\section*{Rice failure rate along a rough edge}

\subsection*{Statement}

A polysilicon word line runs along $z$ beside a straight, fixed contact rail. Let $u(z)$ be the displacement of the facing line edge from its mean position, positive toward the rail, and let $M>0$ be the displacement at which the placement margin is used up. The line fails if $u>M$ anywhere on its length $L$. The edge is a stationary Gaussian process of zero mean with
\begin{equation}
C(t)=\langle u(z)u(z+t)\rangle=s^2\rho(t),\qquad \rho(t)=e^{-t^2/\xi^2}.
\label{cov}
\end{equation}
The mean number of upward crossings of $M$ per unit length is
\begin{equation}
\nu=\frac{1}{\sqrt2\,\pi\,\xi}\,\exp\!\left(-\frac{M^2}{2s^2}\right).
\label{rate}
\end{equation}
Let $S(L)$ be the probability that $u\le M$ on all of $[0,L]$. For rare crossings, $M\gg s$ and $L\gg\xi$,
\begin{equation}
S(L)\simeq e^{-\nu L}.
\label{surv}
\end{equation}
The precise meaning of (\ref{surv}) is a limit: if $m=M/s\to\infty$ while $\nu L=\tau$ is held fixed, then $S(L)\to e^{-\tau}$. Equation (\ref{rate}) holds for every $M>0$.

Both proofs use the probability $Q=P(u(0)>M)$ that a given point lies beyond the margin. It obeys $Q\le e^{-m^2/2}/(m\sqrt{2\pi})$, so that $Q/(\nu\xi)\le\sqrt\pi/m\to0$. A path that exceeds $M$ on a length $\ell$ either starts above $M$ or crosses upward, hence
\begin{equation}
P(u>M\text{ somewhere on }[0,\ell])\le Q+\nu\ell .
\label{union}
\end{equation}

\subsection*{Model example}

Take an assumed roughness $s=1.5$ nm, an assumed correlation length $\xi=25$ nm, a margin $M=7.5$ nm and a line of length $L=1$ mm. Equation (\ref{rate}) gives 33.6 crossings per metre, and (\ref{surv}) gives a failure probability of 3.30 percent. To bring this estimate down to 0.01 percent, the margin has to be 9.08 nm, from
\begin{equation}
M=s\sqrt{2\ln\frac{L}{\sqrt2\,\pi\,\xi\,\tau}},\qquad \tau=-\ln(1-P_{\mathrm{fail}}).
\end{equation}

The plot below shows the failure probability $1-e^{-\nu L}$ from (\ref{surv}) against the margin, for the line of the example and for lines ten times shorter and ten times longer, with $s=1.5$ nm and $\xi=25$ nm held fixed. The probability falls steeply with the margin, whereas the length matters little for the design: at the target level, a line ten times longer than that of the example needs only 0.55 nm more margin.

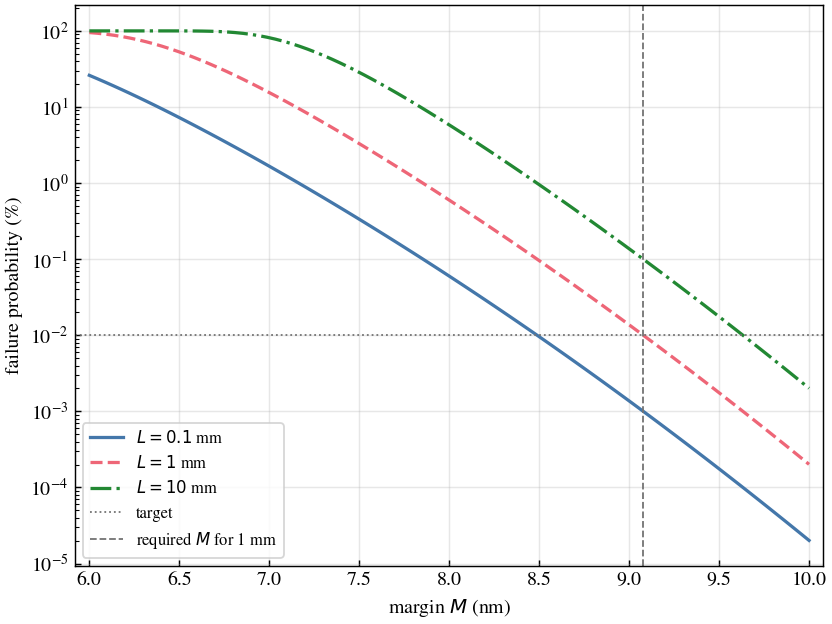

\subsection*{First derivation: slopes and first failure}

\textbf{Rate.} The covariance (\ref{cov}) is analytic, so the paths are smooth. The slope $u'$ has variance $q^2=-C''(0)=2s^2/\xi^2$. Since $C'(0)=0$, the Gaussian variables $u(z)$ and $u'(z)$ are independent. A path with slope $v>0$ crosses $M$ within $dz$ if $M-v\,dz<u(z)\le M$. Summing over slopes gives the Kac--Rice formula, valid for smooth Gaussian paths with a nondegenerate pair $(u,u')$:
\begin{equation}
\nu=\frac{e^{-m^2/2}}{\sqrt{2\pi}\,s}\int_0^\infty v\,\frac{e^{-v^2/2q^2}}{\sqrt{2\pi}\,q}\,dv
=\frac{q}{2\pi s}\,e^{-m^2/2}.
\end{equation}
With $q/s=\sqrt2/\xi$ this is (\ref{rate}). The slope at a crossing has density $(v/q^2)e^{-v^2/2q^2}$, which does not depend on $M$.

\textbf{Equation for survival.} A line that is intact up to $\ell$ and fails in the next $d\ell$ does so by an upward crossing. Counting these crossings alone gives
\begin{equation}
-\frac{dS}{d\ell}=\nu\,G(\ell),
\label{hazard}
\end{equation}
where $G(\ell)$ is the probability that $u\le M$ on $[0,\ell)$, given an upward crossing at $\ell$. It remains to show that $G-S\to0$ uniformly for $0\le\ell\le L$.

Look back from the crossing by a distance $t$. Let $w$ be an independent copy of the edge. Gaussian regression gives $\langle w(t)\,|\,w(0),w'(0)\rangle=\rho(t)[w(0)+t\,w'(0)]$. The path conditioned on height $M$ and backward slope $-v$ therefore has the law of
\begin{equation}
y(t)=w(t)+\rho(t)\bigl[M-w(0)-t\,(v+w'(0))\bigr].
\label{back}
\end{equation}

\emph{Near the crossing.} Put $\kappa(t)=w(t)-\rho(t)[w(0)+t\,w'(0)]$. Then
\begin{equation}
M-y(t)=M[1-\rho(t)]+t\rho(t)v-\kappa(t).
\end{equation}
Here $\kappa(0)=\kappa'(0)=0$, so $\kappa=O(t^2)$, while $1-\rho\ge(1-e^{-1})t^2/\xi^2$ for $t\le\xi$. The supremum of $\kappa/(1-\rho)$ on $(0,\xi]$ is thus a finite random number whose law does not contain $M$, and the probability that it reaches $M$ tends to zero. Next let $a=2\xi\sqrt{\ln m}$, so that $\rho(a)=m^{-4}$. On $[\xi,a]$ one has $1-\rho\ge1-e^{-1}$ and $|\kappa|\le|w(t)|+|w(0)|+\xi|w'(0)|$. By (\ref{union}) at level $cM$, applied to $w$ and $-w$, the probability that $|w|$ exceeds $cM$ on $[0,a]$ tends to zero for each $c>0$. Hence $y\le M$ on $(0,a]$ with probability tending to one.

\emph{Far from the crossing.} For $t\ge a$, (\ref{back}) gives
\begin{equation}
|y-w|\le\rho(t)\bigl[M+|w(0)|+t(v+|w'(0)|)\bigr].
\end{equation}
For large $m$ the right side decreases with $t$ and is of order $s\,m^{-3}$ at $t=a$. With probability tending to one it stays below $\varepsilon=s/m^2$. Replacing $y$ by $w$ then changes the outcome only if the maximum of $w$ lies within $\varepsilon$ of $M$. Such a maximum is either at an end point, with vanishing probability, or at a stationary point. Given $u=y_0$ and $u'=0$, the curvature $u''$ has mean $-2y_0/\xi^2$ and variance $8s^2/\xi^4$. The Kac--Rice formula for zeros of $u'$ bounds the mean number of stationary points in this height band, per length, by
\begin{equation}
\nu\,\frac{2M\varepsilon}{s^2}\,[1+o(1)]=\frac{2\nu}{m}\,[1+o(1)].
\end{equation}
On a length up to $L$ this is at most $2\tau/m$ to leading order, which vanishes. Restoring the stretch $[0,a]$ to $w$ costs at most $Q+\nu a\to0$. Hence $G=S+o(1)$ uniformly; for $\ell<a$ both tend to one.

\textbf{Integration.} Equation (\ref{hazard}) becomes $S'=-\nu S-\nu r$ with $\sup|r|\to0$, so
\begin{equation}
|S(L)-(1-Q)e^{-\nu L}|\le\sup|r|\,(1-e^{-\nu L})\to0 .
\end{equation}
Since $Q\to0$, this proves (\ref{surv}).

\subsection*{Second derivation: pairs of points and a cosine edge}

\textbf{Rate.} This route uses no slopes. Consider the wave $R\cos(\psi+\theta)$, with $\psi$ uniform on a full turn and $P(R>b)=e^{-b^2/2s^2}$ for $b\ge0$. It is Gaussian with variance $s^2$ and correlation $\cos\theta$. Two edge points a distance $h$ apart have the same joint law as two points of this wave separated by the phase
\begin{equation}
\theta_h=\arccos\rho(h).
\end{equation}
If $R>M$, the wave lies above $M$ on a phase interval of width $2\beta$, with $\cos\beta=M/R$. For $0<\theta<\pi$, the first point is below and the second above $M$ for a set of phases $\psi$ of measure $\min(\theta,2\beta)$. Averaging over $R$ gives
\begin{equation}
p(\theta)=\frac1{2\pi}\int_0^\theta P(2\beta>\phi)\,d\phi
=\frac1{2\pi}\int_0^{\theta}\exp\!\left(-\frac{m^2}{2\cos^2(\phi/2)}\right)d\phi .
\label{pair}
\end{equation}
Sample the edge at spacing $h=L/2^j$ and count the steps from below to above $M$. The count does not decrease when $j$ grows, and it tends to the number of upward crossings because the paths are continuous. By monotone convergence the means converge too. As $h\to0$, $\theta_h/h\to\sqrt2/\xi$, so
\begin{equation}
\nu=\lim_{h\to0}\frac{p(\theta_h)}{h}=\frac{\sqrt2}{2\pi\xi}\,e^{-m^2/2},
\end{equation}
which is (\ref{rate}).

\textbf{Lower bound on survival.} Slepian's inequality states: for zero-mean Gaussian families of equal variances, larger covariances give a larger probability that all members stay below a common level. Cut $L$ into $n$ equal pieces. Since $C>0$, replacing the pieces by independent copies lowers the survival probability. With (\ref{union}),
\begin{equation}
S(L)\ge\left(1-Q-\frac{\nu L}{n}\right)^{n}
\label{lower}
\end{equation}
whenever the bracket is nonnegative. For $n=\lceil L/\xi\rceil$ one has $n\to\infty$ and $nQ\to0$, so the right side tends to $e^{-\tau}$. In the model example, (\ref{lower}) with $n=400$ bounds the failure probability from above by 3.311 percent.

\textbf{Upper bound on survival.} Fix $0<\eta<1$ and compare the edge with a cosine edge of wavenumber $\omega=(1-\eta)\sqrt2/\xi$. Expansion at $t=0$ shows that $\cos\omega t\ge\rho(t)$ on $[0,\ell]$ for some fixed $\ell>0$, which can be chosen with $\omega\ell<\pi$. Place grid points at spacing $h=\ell/k$, $k=\lceil m^2\rceil$, in a block of length $\ell$. By Slepian's inequality the edge exceeds $M$ on this grid at least as probably as the cosine edge does. On less than half a period the cosine edge steps upward through $M$ at most once, so the $k$ step events are disjoint. Because $m\omega h\to0$, (\ref{pair}) yields
\begin{equation}
P(\text{grid exceedance in a block})\ge k\,p(\omega h)=(1-\eta)\,\nu\ell\,[1+o(1)].
\label{block}
\end{equation}
Now put $n'=\lfloor L/(\ell+g)\rfloor$ such blocks on the line, separated by gaps $g=\eta\ell$. Berman's comparison inequality for Gaussian vectors of equal variances bounds the error made by treating the blocks as independent:
\begin{equation}
|\Delta P|\le\frac1{2\pi}\sum_{i<j}\frac{\rho_{ij}}{\sqrt{1-\rho_{ij}^2}}\exp\!\left(-\frac{m^2}{1+\rho_{ij}}\right),
\end{equation}
with the sum over grid pairs in different blocks. There $\rho_{ij}\le\rho_g=e^{-g^2/\xi^2}<1$. The blocks hold $n'(k+1)$ points, and the sum of $\rho_{ij}$ over $j$ is at most a constant times $k$. As $n'$ grows like $e^{m^2/2}$,
\begin{equation}
|\Delta P|\le \mathrm{const}\cdot m^4\exp\!\left(-\frac{m^2}{2}\,\frac{1-\rho_g}{1+\rho_g}\right)\to0 .
\end{equation}
Survival of the whole line implies survival at all grid points. With (\ref{block}),
\begin{equation}
\limsup S(L)\le\lim\,[1-(1-\eta)\nu\ell]^{n'}=\exp\!\left(-\frac{1-\eta}{1+\eta}\,\tau\right).
\end{equation}
Letting $\eta\to0$ and combining with the lower bound proves (\ref{surv}).

\subsection*{What each route assumes}

Both routes assume a stationary Gaussian edge with covariance (\ref{cov}), a fixed straight rail, and, for survival, the limit $m\to\infty$ at fixed $\nu L$.

\begin{itemize}
\item The first route uses differentiable paths: a finite slope variance for the rate, and curvature together with the decay of $\rho$ and $t\rho$ for the survival law. Its tools are the Kac--Rice formula and Gaussian regression.
\item The second route uses continuous paths and the small-distance form $\rho=1-h^2/\xi^2+\dots$ for the rate. For survival it uses $\rho\ge0$, a correlation bounded below one across each gap, and a bounded sum of correlations per unit grid density. Its tools are the inequalities of Slepian and Berman.
\end{itemize}